# Recovering stiffness and friction from edge fluctuations that depend on the time step

**Question**

I have a compiled simulation of a block-copolymer domain edge strongly pinned above a chemical guide. It follows one real mode, $u(y)=A\cos qy$, with energy $E=\tfrac12 k_qA^2$. The stiffness $k_q$ contains both the pinning by the guide and the line tension of the edge. The motion is overdamped with friction $\zeta$ and is advanced by explicit Euler–Maruyama steps. I can set the time step $\Delta t$, but I can't see $k_q$ or $\zeta$.

Two independent stationary runs at 500 K gave these variances of $A$. The values are made up for this exercise and rounded as data are; the standard errors include the rounding.

| Run | $\Delta t$ (ns) | $V=\langle A^2\rangle$ (nm²) | Standard error (nm²) |
|---|---|---|---|
| 1 | 2 | 0.293 | 0.003 |
| 2 | 12 | 0.502 | 0.005 |

The temperature and time steps carry no error. What are $k_q$ and $\zeta$, how uncertain are they, and which step keeps the variance within 1% of its continuous-time value?

---

**Answer**

The dependence on the time step supplies the second equation you need: the two variances together fix both parameters.

**The variance at finite time step**

With $a=k_q\Delta t/\zeta$, one step reads

$$A_{n+1}=(1-a)A_n+\sqrt{\frac{2k_BT\,\Delta t}{\zeta}}\;g_n ,$$

where the $g_n$ are independent Gaussian numbers with mean 0 and variance 1. Since $g_n$ is independent of $A_n$, the cross term vanishes on squaring and averaging:

$$\langle A_{n+1}^2\rangle=(1-a)^2\langle A_n^2\rangle+\frac{2k_BT\,\Delta t}{\zeta}.$$

This recursion settles to a finite value if $|1-a|<1$, that is, for $0<\Delta t<2\zeta/k_q$. Setting both averages equal to $V$ and using $1-(1-a)^2=a(2-a)$ gives

$$V=\frac{k_BT/k_q}{1-k_q\Delta t/(2\zeta)} .$$

A finite step therefore overstates the variance.

**Inverting the two readings**

Let $\tau=\zeta/k_q$ be the relaxation time. Each run obeys

$$V_i\left(1-\frac{\Delta t_i}{2\tau}\right)=\frac{k_BT}{k_q}.$$

Equating the left-hand sides for the two runs gives $\tau$, and substituting it back gives $k_q$. With $D=V_2\Delta t_2-V_1\Delta t_1$,

$$\tau=\frac{D}{2(V_2-V_1)},\qquad k_q=k_BT\,\frac{D}{V_1V_2(\Delta t_2-\Delta t_1)},\qquad \zeta=k_q\tau .$$

Your data yield

- $\tau$ = 13.0 ns
- $k_q$ = 0.0255 J/m²
- $\zeta$ = 3.32 × 10⁻¹⁰ kg/s

The stability limit is $2\tau$ = 26.0 ns, so both runs lie inside it.

The variance rises ever more steeply with the time step, starting from the continuous-time value $k_BT/k_q$ at $\Delta t\to0$. The plot shows $V$ against $\Delta t$ at 500 K, with $k_q$ and $\zeta$ held at the values just found. The curve passes through both readings because they were used to fix these two parameters.

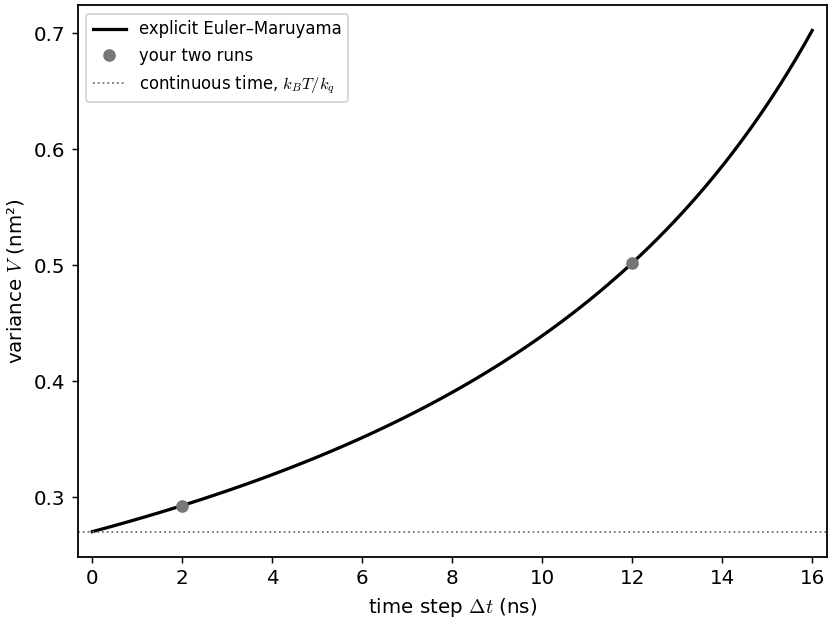

Had you used $k_BT/V_1$ as the stiffness, it would have come out low by the fraction $\Delta t_1/(2\tau)$, or 7.7%. This exceeds the statistical error of $k_q$ found below.

**Carrying the errors through**

Write $\varepsilon_i=\delta V_i/V_i$ for the relative errors of the readings. Differentiating the logarithms of the formulas above gives, to first order,

$$\frac{\delta k_q}{k_q}=-(1+w)\varepsilon_1+w\,\varepsilon_2,\qquad \frac{\delta\tau}{\tau}=G(\varepsilon_1-\varepsilon_2),$$

$$w=\frac{V_1\Delta t_1}{D},\qquad G=\frac{V_1V_2(\Delta t_2-\Delta t_1)}{D\,(V_2-V_1)} .$$

Because $\zeta=k_q\tau$, its relative error is the sum:

$$\frac{\delta\zeta}{\zeta}=(G-1-w)\,\varepsilon_1-(G-w)\,\varepsilon_2 .$$

Here $w$ = 0.108 and $G$ = 1.29. The runs are independent, so the two contributions add in quadrature. With $r_i$ the relative standard error of $V_i$,

$$r_k=\sqrt{(1+w)^2r_1^2+w^2r_2^2},\qquad r_\tau=G\sqrt{r_1^2+r_2^2},$$

$$r_\zeta=\sqrt{(G-1-w)^2r_1^2+(G-w)^2r_2^2}.$$

| Quantity | Relative standard error |
|---|---|
| $k_q$ | 1.1% |
| $\zeta$ | 1.2% |
| $\tau$ | 1.8% |

Two consequences follow:

- **A shared scale error cancels in $\tau$.** If $\varepsilon_1=\varepsilon_2=\varepsilon$, then $\tau$ is unchanged, while $k_q$ and $\zeta$ both shift by $-\varepsilon$.
- **The errors of $k_q$ and $\zeta$ are correlated.** Both come from the same two readings. Treating them as independent would give 1.7% for $\tau=\zeta/k_q$, which is too small. Use the formula for $r_\tau$ instead.

**Choosing the step**

The continuous-time variance is $k_BT/k_q$ = 0.270 nm², with the same relative standard error as $k_q$. For a permitted relative excess $b$, the condition $1/[1-\Delta t/(2\tau)]\le 1+b$ gives

$$\Delta t\le 2\tau\,\frac{b}{1+b}.$$

For $b$ = 1%, the largest step is 0.258 ns. It is proportional to $\tau$, so its relative standard error is also 1.8%.